Dear colleague,

The Debye heat capacity of N atoms with Debye temperature θ has two limits: C = (12π⁴/5) N kB (T/θ)³ for T ≪ θ, and C = 3N kB [1 − (θ/T)²/20 + …] for T ≫ θ. Here are the smallest models that produce them. One frequency suffices for the second limit, no finite set of modes gives the first, and one sound speed with one cutoff gives both. I solve the models in closed form and put in numbers for your tungsten via fill at 300 K.

I take the fill to be in thermal equilibrium at temperature T. Its vibrations are 3N independent harmonic modes whose angular frequencies ω do not depend on T. C is the heat capacity of these modes at constant volume; conduction electrons are not part of the models. As usual kB is Boltzmann's constant and ħ the reduced Planck constant.

A single mode has the levels (n + ½)ħω, with n = 0, 1, 2, … In terms of x = ħω/(kB T), its partition function is Z = 1/[2 sinh(x/2)]. Its heat capacity in units of kB is x² d²(ln Z)/dx², which gives

c(x) = (x/2)²/sinh²(x/2).   (1)

For large x this falls as x² e^(−x). For small x,

c(x) = 1 − x²/12 + x⁴/240 − x⁶/6048 + …   (2)

The series converges for x < 2π, because the nearest poles of (1) lie at x = ±2πi. For the whole fill, C = 3N kB ⟨c⟩, where the brackets denote an average over the modes.

The first model holds each atom in its own isotropic harmonic cage, so that all modes share one frequency ωE. Write z = θ/T and choose θE = ħωE/kB = √(3/5) θ. Then x² = 3z²/5, and (1) and (2) give

C/(3N kB) = c(√(3/5) z) = 1 − z²/20 + 3z⁴/2000 − …   (3)

This has the required high-temperature correction. The factor 3/5 is a choice here, and the second model will derive it.

No choice of ωE gives the cubic law. In any finite set of modes with positive frequencies, each contribution dies exponentially as T → 0. Hence C/T³ tends to zero, whereas the cubic law needs a nonzero limit. The spectrum has to reach down to zero frequency.

The second model achieves this with one sound speed v. Put the atoms in a periodic cube of side L and volume V = L³, and give each wave vector of magnitude q three polarisations with ω = vq. Each wave vector occupies a volume (2π)³/V in reciprocal space. To have 3N modes, keep those inside a sphere of radius qD, with

V qD³/(6π²) = N,   θ = ħv qD/kB.

This is Debye's model. In the limit N → ∞ at fixed N/V, sums become integrals, and u = q/qD has the weight 3u² du between 0 and 1. Since x = zu, the ratio D = C/(3N kB) is

D(z) = ∫ from 0 to 1 of 3u² c(zu) du = (3/z³) ∫ from 0 to z of x² c(x) dx.   (4)

To do the integral, expand x² c(x) = x⁴ Σ k e^(−kx), with k = 1, 2, … Integration from 0 to ∞ gives 24 Σ 1/k⁴ = 4π⁴/15. The part from z to ∞ has to be subtracted, and its kth term is

e^(−kz) (z⁴ + 4z³/k + 12z²/k² + 24z/k³ + 24/k⁴).

With the polylogarithms Liₛ = Σ e^(−kz)/kˢ, the closed form at any temperature is

D(z) = 4π⁴/(5z³) − 3z Li₀ − 12 Li₁ − 36 Li₂/z − 72 Li₃/z² − 72 Li₄/z³.   (5)

At large z the subtracted terms vanish exponentially, the leading one being 3z e^(−z). What remains is the cubic law,

C = (12π⁴/5) N kB (T/θ)³.   (6)

All the subtracted terms are positive, so (6) is an upper bound on this model's heat capacity.

At small z, insert (2) into (4). The moments are ⟨u²⟩ = 3/5, ⟨u⁴⟩ = 3/7 and ⟨u⁶⟩ = 1/3, so that

D(z) = 1 − z²/20 + z⁴/560 − z⁶/18144 + …,   (7)

which converges for T > θ/(2π). The 1/20 is the single-mode coefficient 1/12 times ⟨u²⟩. The frequency chosen for the first model is therefore the root-mean-square frequency of the second. Series (7) exceeds series (3) at the next order by z⁴/3500, whose coefficient is the variance of u², namely 12/175, divided by 240.

For your fill I assume that the bulk Debye temperature of tungsten applies, with the compiled value θ = 400 K (listed by Wikipedia, temperature not stated). Then θE = 310 K, and the two models and two limiting formulas give these values of C/(3N kB):

T (K) | one frequency (3) | one speed (5) | cubic law (6) | 1 − z²/20
20 | 4.489 × 10⁻⁵ | 0.009741 | 0.009741 | −19.00
50 | 0.07850 | 0.1382 | 0.1522 | −2.200
100 | 0.4751 | 0.5031 | 1.218 | 0.2000
300 | 0.9157 | 0.9165 | 32.88 | 0.9111
600 | 0.9781 | 0.9781 | 263.0 | 0.9778

The first two rows lie below θ/(2π) = 63.7 K, outside the range of (7). The cubic law exceeds (5) by 1 % at 34.8 K, and the formula 1 − z²/20 falls 1 % short of (5) at 263 K.

Over which temperatures can the cubic law or a single frequency stand in for the one-speed model? The plot shows C/(3N kB) from (3), (5) and (6) on a logarithmic scale against T, with θ = 400 K and θE = 310 K held fixed. The cubic law stays within 1 % of (5) up to the marked 34.8 K and then climbs past 3N kB, whereas the one-frequency curve lies far below (5) at the cold end and comes close to it above about 100 K.

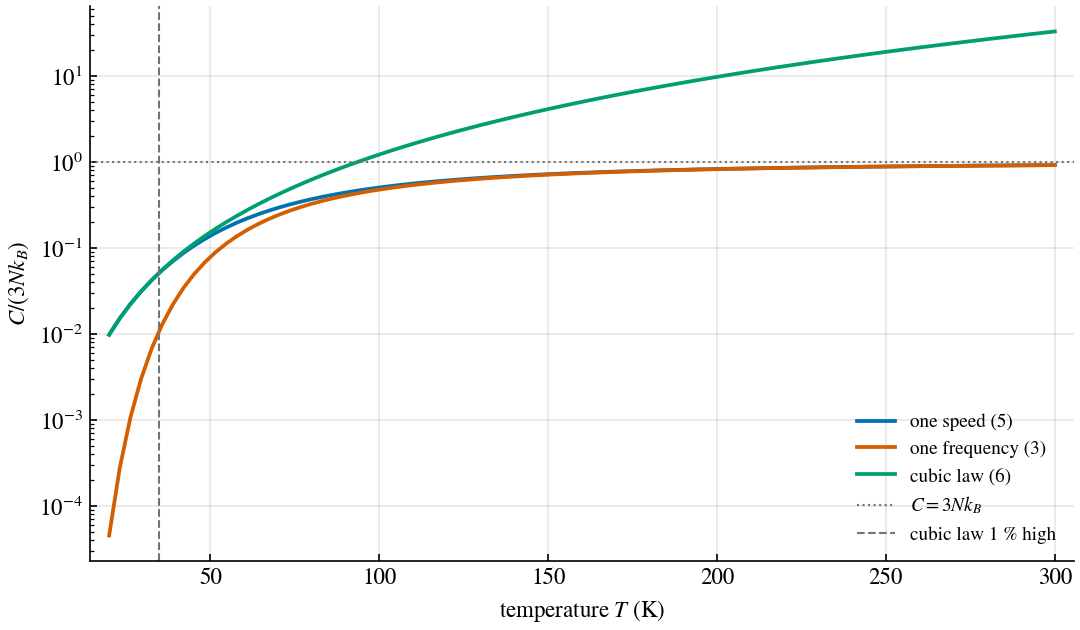

Your working temperature has z = 1.33. It lies below θ but inside the range of convergence of (7). The two-term formula is low there by 0.58 % relative to (5), and adding z⁴/560 leaves it high by 0.032 %. The one-frequency model is low by 0.087 %, while the cubic law is too large by a factor of 35.9.

With an atomic mass of 183.84 amu, (5) gives a lattice specific heat of 124 J/(kg K). A fill of N = 10⁸ atoms then has C = 3.80 × 10⁻¹⁵ J/K. In a periodic cube of that many atoms, the lowest nonzero wave number is 2π/L, which corresponds to the temperature

θ₁ = θ [4π/(3N)]^(1/3) = 1.39 K.

Neighbouring wave vectors along an axis differ in x by θ₁/T, so the continuum premise reads T ≫ θ₁. For a finite cube the cubic law thus belongs to the window θ₁ ≪ T ≪ θ.

Now compare this with a general harmonic crystal. Averaging (2) over any bounded spectrum gives

C = 3N kB [1 − (θ∞/T)²/20 + …],   θ∞² = (5/3) (ħ/kB)² ⟨ω²⟩,   (8)

provided that ħω/(kB T) < 2π for every mode.

For the cold limit, take an infinite three-dimensional crystal with three acoustic branches that are linear at small q, and with no other frequencies approaching zero. Let A be the mean of 1/v³ over these branches and over all directions. As T → 0, the radial integral in each direction is the one that gave 4π⁴/15, and C = (2π²/5) V kB (kB T/ħ)³ A. This is (6) with θ replaced by

θ₀ = (ħ/kB) [6π²N/(VA)]^(1/3).   (9)

Both functional forms therefore carry over, but they involve different averages of the spectrum. The one-speed model has θ₀ = θ∞ = θ.

A second sound speed is enough to separate the two temperatures. The compiled room-temperature elastic constants of tungsten (listed by Blaschke) are C₁₁ = 522.39 GPa, C₁₂ = 204.37 GPa and C₄₄ = 160.58 GPa. They give 2C₄₄/(C₁₁ − C₁₂) = 1.01, a ratio that equals 1 for an isotropic solid. Take an isotropic model with one longitudinal and two shear branches, all linear up to the same qD, and with the cube-edge speed ratio √(C₁₁/C₄₄) = 1.80. Its cutoff temperatures θL and θS stand in that same ratio, and

C/(3N kB) = [D(θL/T) + 2D(θS/T)]/3,
1/θ₀³ = (1/θL³ + 2/θS³)/3,
θ∞² = (θL² + 2θS²)/3.

If I set θ₀ = 400 K, so that the cubic law is unchanged, this model has θL = 648 K, θS = 359 K and θ∞ = 475 K. At 300 K it gives C/(3N kB) = 0.8882, which is 3.1 % below the one-speed value. That shift is larger than the error of cutting (7) off after two terms. A Debye temperature that you fit to the cubic law fixes the high-temperature correction under the added premise θ∞ = θ₀, which the one-speed model satisfies and the two-speed model does not.

With best regards